# Solution key: equal variances in the multiline propagation constant

## Question

Four microstrip lines in the back end of a SiGe BiCMOS process have lengths 0.3, 0.5, 0.9 and 1.7 mm. They are measured up to 220 GHz, and the phase constant $\beta$ is estimated from all of them together. If the lines carry independent phase errors of equal variance $s^2$, the best linear unbiased estimate has the variance

$$\operatorname{Var}_0(\hat\beta)=\frac{s^2}{S},\qquad S=\sum_{i=1}^{N}d_i^2,\qquad d_i=L_i-\bar L,$$

where $\bar L$ is the mean length. Examine the assumption of **equal** variances.

- (a) Derive the data model for pairs of lines. [4 marks]
- (b) Derive $\operatorname{Var}_0$ and mark the step that needs equal variances. [6 marks]
- (c) Let each line also collect random phase along its length. Find the new variances. [3 marks]
- (d) Derive the first correction to $\operatorname{Var}_0$. [5 marks]
- (e) Derive the next order and the closed form. [6 marks]
- (f) Evaluate the correction for the four lines. [6 marks]

**Conventions.** Waves vary as $e^{\mathrm j\omega t-\gamma x}$ with $\gamma=\alpha+\mathrm j\beta$. Phases are in radians. All errors have zero mean.

## (a) Data model

Line $i$, written as a cascade matrix in its own travelling waves, is

$$T_i=\begin{pmatrix}e^{-\theta_i}&0\\0&e^{\theta_i}\end{pmatrix},\qquad \theta_i=\gamma L_i+\mathrm j e_i .$$

The real number $e_i$ is the phase-type error: it changes the phase of the line and creates no reflection. The measured matrix is $M_i=XT_iY$, with invertible $X$ and $Y$ that are the same for all lines. For lines $k$ and $m$,

$$M_kM_m^{-1}=X\,T_kT_m^{-1}X^{-1}.$$

This is a similarity transformation, so the eigenvalues are $e^{\mp(\theta_k-\theta_m)}$, free of $X$ and $Y$. The imaginary part of the exponent is

$$z_k=y_k-y_m=\beta(L_k-L_m)+e_k-e_m,\qquad y_i=\beta L_i+e_i .$$

An approximate $\beta$ is taken as known, good enough to sort the two eigenvalues and to choose the branch of the logarithm. With an assumed effective permittivity of 4, the longest length difference turns the phase by 12.9 rad at 220 GHz. This exceeds $2\pi$, so the branch has to be chosen.

With line $m$ common to all pairs there are $N-1$ data $z_k$. For independent errors with variances $v_i$,

$$\operatorname{Var}(z_k)=v_k+v_m,\qquad \operatorname{Cov}(z_k,z_l)=v_m\quad(k\ne l).$$

The pairs are correlated through the common line. For equal variances the correlation coefficient is $\tfrac12$.

*Marks: eigenvalues 2, difference equation 1, covariance 1.*

## (b) The equal-variance result

**Independence from the common line.** A linear estimate is $\hat\beta=\sum_{k\ne m}a_kz_k$. In terms of the $y_i$ it reads

$$\hat\beta=\sum_i c_iy_i,\qquad c_k=a_k\ (k\neq m),\qquad c_m=-\sum_{k\ne m}a_k .$$

Hence $\sum_ic_i=0$. Conversely, each set $c_i$ with zero sum fixes one set $a_k$, for any choice of $m$. All choices of the common line therefore offer the same estimates, and the minimum of the variance is the same. This argument makes no use of the values $v_i$.

**Constraints.** The mean of $\hat\beta$ is $\beta\sum_ic_iL_i$. An estimate that is unbiased for every $\beta$ thus obeys

$$\sum_ic_i=0,\qquad \sum_ic_iL_i=1. \tag{1}$$

**Variance.** Independence of the errors gives

$$\operatorname{Var}(\hat\beta)=\sum_ic_i^2v_i. \tag{2}$$

**The assumption enters here.** Setting $v_i=s^2$ turns (2) into $s^2\sum_ic_i^2$, a plain squared length of the vector $c$.

The choice $c_i^{(0)}=d_i/S$ satisfies (1), since $\sum_id_i=0$ and $\sum_id_iL_i=S$. Any other permitted choice is $c^{(0)}+u$ with

$$\sum_iu_i=0,\qquad\sum_iu_iL_i=0. \tag{3}$$

Then $\sum_ic_i^{(0)}u_i=\frac1S\sum_i(L_i-\bar L)u_i=0$, and

$$\operatorname{Var}(\hat\beta)=s^2\Big(\frac1S+\sum_iu_i^2\Big)\ge\frac{s^2}{S}.$$

Equality requires $u=0$. The best estimate is the centred regression slope $\hat\beta_0=\sum_id_iy_i/S$, with variance $s^2/S$.

Equal variances were used twice: to make the cross term vanish, which fixes the weights, and to evaluate the minimum.

*Marks: common line 2, constraints 1, minimum 2, marked step 1.*

## (c) Phase collected along the line

Two independent sources of error are now admitted.

1. **Contacts.** Placing the probes adds an equivalent length with standard deviation $\sigma_a$, the same for all lines. Its phase variance is $s^2=\beta^2\sigma_a^2$.
2. **Line cross-section.** The local phase constant is $\beta[1+\eta(x)]$. The local characteristic impedance is held fixed, so the error stays of phase type. The fluctuation is uncorrelated from place to place and from line to line:

$$\langle\eta(x)\eta(x')\rangle=p\,\delta(x-x').$$

The constant $p$ has the dimension of a length. The second source contributes

$$\beta^2\int_0^{L_i}\!\!\int_0^{L_i}p\,\delta(x-x')\,dx\,dx'=\beta^2pL_i .$$

The sum of both is

$$v_i=s^2\Big(1+\frac{L_i}{\Lambda}\Big),\qquad \Lambda=\frac{\sigma_a^2}{p}. \tag{4}$$

At the length $\Lambda$ the distributed variance equals the contact variance. Equal variances are recovered for $\Lambda\to\infty$.

*Marks: double integral 2, equation (4) 1.*

## (d) First correction

Put $c=c^{(0)}+u$ and (4) into (2):

$$\frac{\operatorname{Var}(\hat\beta)}{s^2}=\frac1S+\sum_iu_i^2+\frac1\Lambda\sum_iL_i\big(c_i^{(0)}+u_i\big)^2. \tag{5}$$

The best $u$ vanishes for $\Lambda\to\infty$ and is of order $1/\Lambda$. Each term in (5) that contains $u$ is then of order $1/\Lambda^2$ or higher. To first order the old weights can be kept:

$$\boxed{\operatorname{Var}_1(\hat\beta)=\frac{s^2}{S}\Big(1+\frac{L_*}{\Lambda}\Big),\qquad L_*=\frac{\sum_id_i^2L_i}{S}} \tag{6}$$

Equation (6) has a second reading. For the unchanged estimate $\hat\beta_0$, where $u=0$, it is the full variance under (4), with no expansion.

**Level and inequality.** Inserting $L_i=\bar L+d_i$ gives

$$L_*=\bar L+\frac{M_3}{S},\qquad M_3=\sum_id_i^3. \tag{7}$$

The first term raises the average variance to $\bar v=s^2(1+\bar L/\Lambda)$. The second comes from the inequality of the variances:

$$\operatorname{Var}_1(\hat\beta)=\frac{\bar v}{S}+\frac{s^2M_3}{\Lambda S^2}.$$

If the lengths lie symmetrically about their mean, $M_3=0$. The formula of part (b) then holds to first order, provided that $s^2$ in it is replaced by the average variance $\bar v$.

*Marks: order of $u$ 2, equation (6) 2, equation (7) 1.*

## (e) Next order and closed form

**Second order.** The terms in (5) that contain $u$ and are of order $1/\Lambda^2$ are

$$\sum_iu_i^2+\frac{2}{\Lambda S}\sum_iu_id_iL_i .$$

Because of (3), any part of $d_iL_i$ that is a constant plus a multiple of $L_i$ drops out of the last sum. Writing $d_iL_i=d_i^2+\bar Ld_i$ and removing from $d_i^2$ its regression on the lengths leaves

$$r_i=d_i^2-\frac SN-\frac{M_3}{S}d_i .$$

This $r$ itself satisfies (3), so the minimum lies at $u_i=-r_i/(\Lambda S)$. It lowers the variance:

$$\operatorname{Var}_2(\hat\beta)=\operatorname{Var}_1(\hat\beta)-\frac{s^2}{\Lambda^2S^2}\sum_ir_i^2,\qquad \sum_ir_i^2=M_4-\frac{S^2}{N}-\frac{M_3^2}{S}, \tag{8}$$

with $M_4=\sum_id_i^4$. The benefit of new weights is thus of second order, while the added variance is of first order.

**Closed form.** Let

$$w_i=\frac{1}{1+L_i/\Lambda},\qquad \bar L_w=\frac{\sum_iw_iL_i}{\sum_iw_i},\qquad S_w=\sum_iw_i(L_i-\bar L_w)^2 .$$

The weights $c_i=w_i(L_i-\bar L_w)/S_w$ satisfy (1). Their cross term with any change $u$ obeying (3) is

$$\sum_ic_iv_iu_i=\frac{s^2}{S_w}\sum_i(L_i-\bar L_w)u_i=0 .$$

They therefore minimise (2), and the variance of the best estimate is

$$\operatorname{Var}_{\rm B}(\hat\beta)=\frac{s^2}{S_w}. \tag{9}$$

*Marks: second-order minimum 3, closed form 3.*

## (f) The four lines

**Model parameters.** The contact scatter is assumed to be $\sigma_a=$ 2 µm. The distributed scatter is given through the standard deviation $g$ of the electrical length of a 1 mm line, expressed as physical length and assumed to be 1 µm. With $L_{\rm r}=$ 1 mm,

$$p=\frac{g^2}{L_{\rm r}},\qquad \Lambda=\frac{\sigma_a^2L_{\rm r}}{g^2}.$$

This gives $\Lambda=$ 4 mm. The longest line has $L_4/\Lambda=$ 0.425.

**Geometry.** The lengths give

- $\bar L=$ 0.850 mm,
- $S=$ 1.15 mm²,
- $M_3=$ 0.405 mm³,
- $L_*=$ 1.20 mm.

$L_*$ exceeds the mean length because $M_3$ is positive.

**Size of the correction.** Equation (6) gives

$$\frac{L_*}{\Lambda}=0.301.$$

The variance of $\hat\beta$ rises by 30.1 % of $s^2/S$. Of this, 21.2 percentage points come from the higher average variance and 8.80 from the inequality. The standard deviation rises by 14.0 %.

**Values at the upper frequency.** With the effective permittivity assumed in (a),

$$\beta=\frac{2\pi f\sqrt{\varepsilon_{\rm eff}}}{c_0},$$

where $c_0$ is the speed of light in vacuum. At 220 GHz this is 9.22 rad/mm, and the contact error is $s=\beta\sigma_a=$ 0.0184 rad.

| Variance used | Variance divided by $s^2/S$ | Standard deviation of $\hat\beta$ (rad/m) | Relative to $\beta$ (%) |
|---|---|---|---|
| Equal variances, $s^2/S$ | 1 | 17.2 | 0.187 |
| First correction, (6) | 1.301 | 19.6 | 0.213 |
| Second order, (8) | 1.292 | 19.5 | 0.212 |
| Closed form, (9) | 1.294 | 19.6 | 0.212 |

The first-order variance lies 0.54 % above the closed form. By the second reading of (6), this is also the excess variance of someone who keeps the centred regression slope instead of adopting the weights of (9). In this model the equal-variance assumption therefore does more harm to the stated uncertainty than to the estimate.

How far does the first correction carry when the distributed scatter $g$ grows? The plot shows the variances from (6), (8) and (9), each divided by $s^2/S$, against $g$ for the four lines, with $\sigma_a$ held at 2 µm. Near the assumed $g=$ 1 µm the three curves almost coincide, well above the equal-variance value; at larger $g$ the first correction runs above the closed form and the second order falls below it, ending further from it than the first.

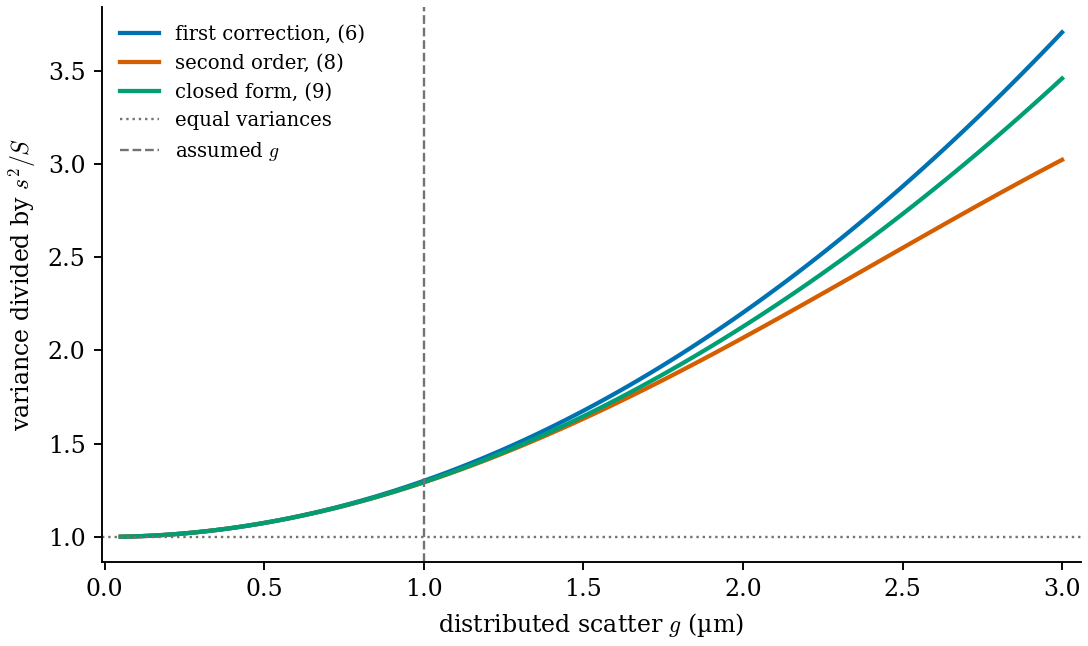

**Frequency.** Both error sources are proportional to $\beta$. If $\sigma_a$ and $p$ do not depend on frequency, $\Lambda$ does not either. The correction $L_*/\Lambda$ and the last column of the table then hold at each frequency up to 220 GHz at which $\beta$ describes the lines.

**Permitted scatter.** From (6), the correction to the variance stays at or below a fraction $q$ when

$$g\le\sigma_a\sqrt{\frac{qL_{\rm r}}{L_*}} .$$

For $q=$ 10 % the limit is $g=$ 0.577 µm per 1 mm line.

*Marks: $\Lambda$ and geometry 2, correction 2, comparison with (9) 1, frequency 1.*

**Final answer.** With contact errors of variance $s^2$ and independent distributed errors of variance $s^2L_i/\Lambda$, the first correction multiplies $s^2/S$ by $1+L_*/\Lambda$. For the four lines and the assumed scatter this factor is 1.30.